## Inferring radiation expansion and viscosity from film stress

**Problem.** An amorphous Pd-Si film on a thick, rigid substrate is bombarded with MeV Kr ions at constant temperature. The following readings of its equal-biaxial stress $\sigma$, tension positive, are made for the exercise and rounded as data are. The fluence step is $\Delta\Phi=$ 5 × 10¹³ $\mathrm{cm^{-2}}$.

| Fluence | Stress (MPa) |
|---|---|
| $0$ | $\sigma_0=$ 200 |
| $\Delta\Phi$ | $\sigma_1=$ −28 |
| $2\Delta\Phi$ | $\sigma_2=$ −94 |

The readings have independent standard errors $u=$ 2 MPa, rounding included. The fluence scale, common to both steps, has a relative standard error $r_\Phi=$ 3 %. The biaxial modulus is assumed to be $M=$ 110 GPa, with an assumed standard error of 5 GPa and hence a relative error $r_M$. Find the free in-plane expansion per fluence, $A$, and the product of shear viscosity and ion flux, $H$.

**Model.** Let $A$ and $H$ be uniform through the film and independent of stress and flux. The film is elastically isotropic and flows as a Newtonian liquid with viscosity $\eta=H/\phi$, where $\phi$ is the flux. Its surface is free of normal stress, so the in-plane deviatoric stress is $\sigma-2\sigma/3=\sigma/3$. The convention $s_{ij}=2\eta\dot\varepsilon_{ij}$ then gives the viscous in-plane strain rate $\sigma/(6\eta)$.

The substrate holds the total in-plane strain fixed:

$$\frac{\dot\sigma}{M}+A\phi+\frac{\sigma\phi}{6H}=0 .$$

Division by $\phi=d\Phi/dt$ removes the flux:

$$\frac{d\sigma}{d\Phi}=-MA-\frac{M\sigma}{6H}.$$

With $\sigma(0)=\sigma_0$ the solution is

$$\sigma=\sigma_\infty+(\sigma_0-\sigma_\infty)e^{-\Phi/\Phi_c},\qquad \sigma_\infty=-6AH,\qquad \Phi_c=\frac{6H}{M}.$$

The steady stress $\sigma_\infty$ is thus independent of flux, modulus and initial stress.

**Inversion.** Define $d=\sigma_0-\sigma_1$ and $q=(\sigma_1-\sigma_2)/d$. The solution gives $q=e^{-\Delta\Phi/\Phi_c}$ and $d=(\sigma_0-\sigma_\infty)(1-q)$. With $L=\ln(1/q)$,

$$\sigma_\infty=\sigma_0-\frac{d}{1-q},\qquad H=\frac{M\Delta\Phi}{6L},\qquad A=-\frac{\sigma_\infty L}{M\Delta\Phi}.$$

The data yield $q=$ 0.289, $\sigma_\infty=$ −121 MPa and $\Phi_c=$ 4.03 × 10¹³ $\mathrm{cm^{-2}}$.

The inversion fixes the whole relaxation curve $\sigma(\Phi)$, plotted here with the three readings for these values of $\sigma_\infty$ and $\Phi_c$. The curve passes through all three readings and levels off at the steady stress, which lies 27 MPa below the last reading and is therefore reached only by extrapolation.

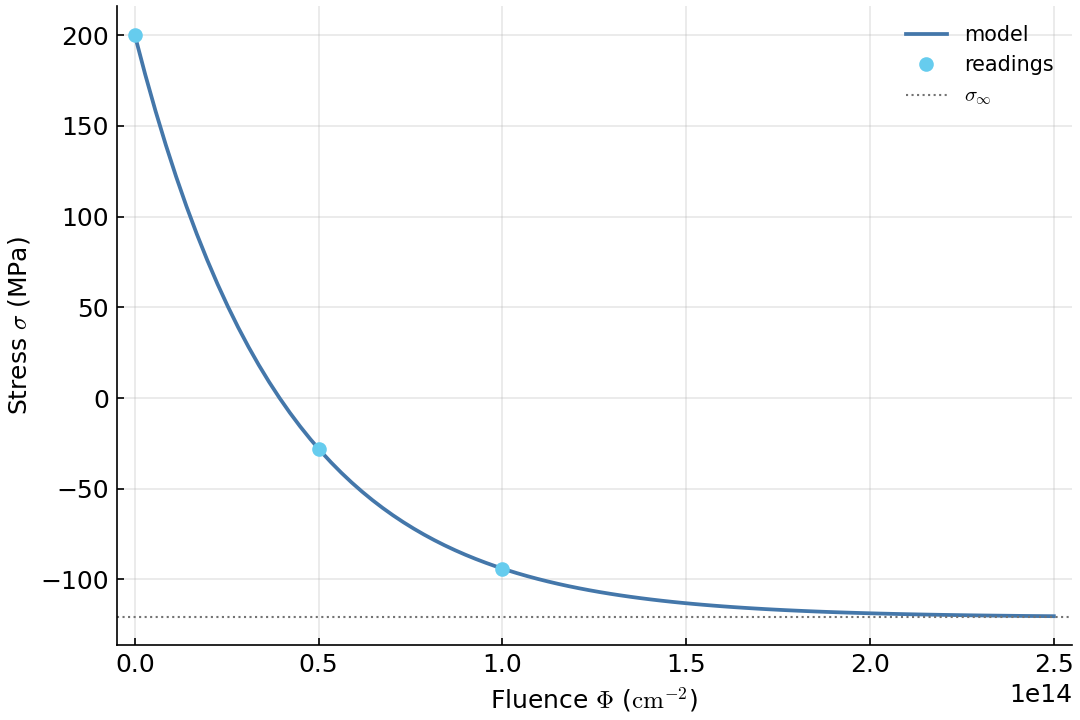

**Errors.** To first order, differentiation with respect to $(\sigma_0,\sigma_1,\sigma_2)$ gives

$$\nabla\sigma_\infty=\frac{(q^2,\,-2q,\,1)}{(1-q)^2},\qquad \nabla L=\frac{(q,\,-1-q,\,1)}{qd}.$$

Summing squares for independent readings,

$$u_\infty=u\,\frac{\sqrt{1+4q^2+q^4}}{(1-q)^2},\qquad u_L=u\,\frac{\sqrt{2(1+q+q^2)}}{qd}.$$

Since $H\propto M\Delta\Phi/L$, and the errors of $M$ and the fluence scale are independent of the readings,

$$\frac{u_H}{H}=\sqrt{\left(\frac{u_L}{L}\right)^2+r_M^2+r_\Phi^2}.$$

In $A$, both $\sigma_\infty$ and $L$ come from the same readings, so their relative gradients are added before squaring:

$$\mathbf g=\frac{\nabla\sigma_\infty}{\sigma_\infty}+\frac{\nabla L}{L},\qquad \frac{u_A}{A}=\sqrt{u^2|\mathbf g|^2+r_M^2+r_\Phi^2}.$$

**Answer.** Under the assumed modulus, the model parameters and their standard errors are:

| Quantity | Value | Standard error |
|---|---|---|
| $A$ ($\mathrm{cm^2}$) | 2.72 × 10⁻¹⁷ | 1.5 × 10⁻¹⁸ |
| $H$ ($\mathrm{Pa\,cm^{-2}}$) | 7.39 × 10²³ | 5.0 × 10²² |
| $\sigma_\infty$ (MPa) | −121 | 4.6 |

The steady stress is compressive. Its error contains neither $r_M$ nor $r_\Phi$, because $M\Delta\Phi$ cancels in the product $AH$. A common offset of all three readings shifts $\sigma_\infty$ by that offset and leaves $H$ unchanged, since the components of $\nabla\sigma_\infty$ sum to one and $L$ contains stress differences.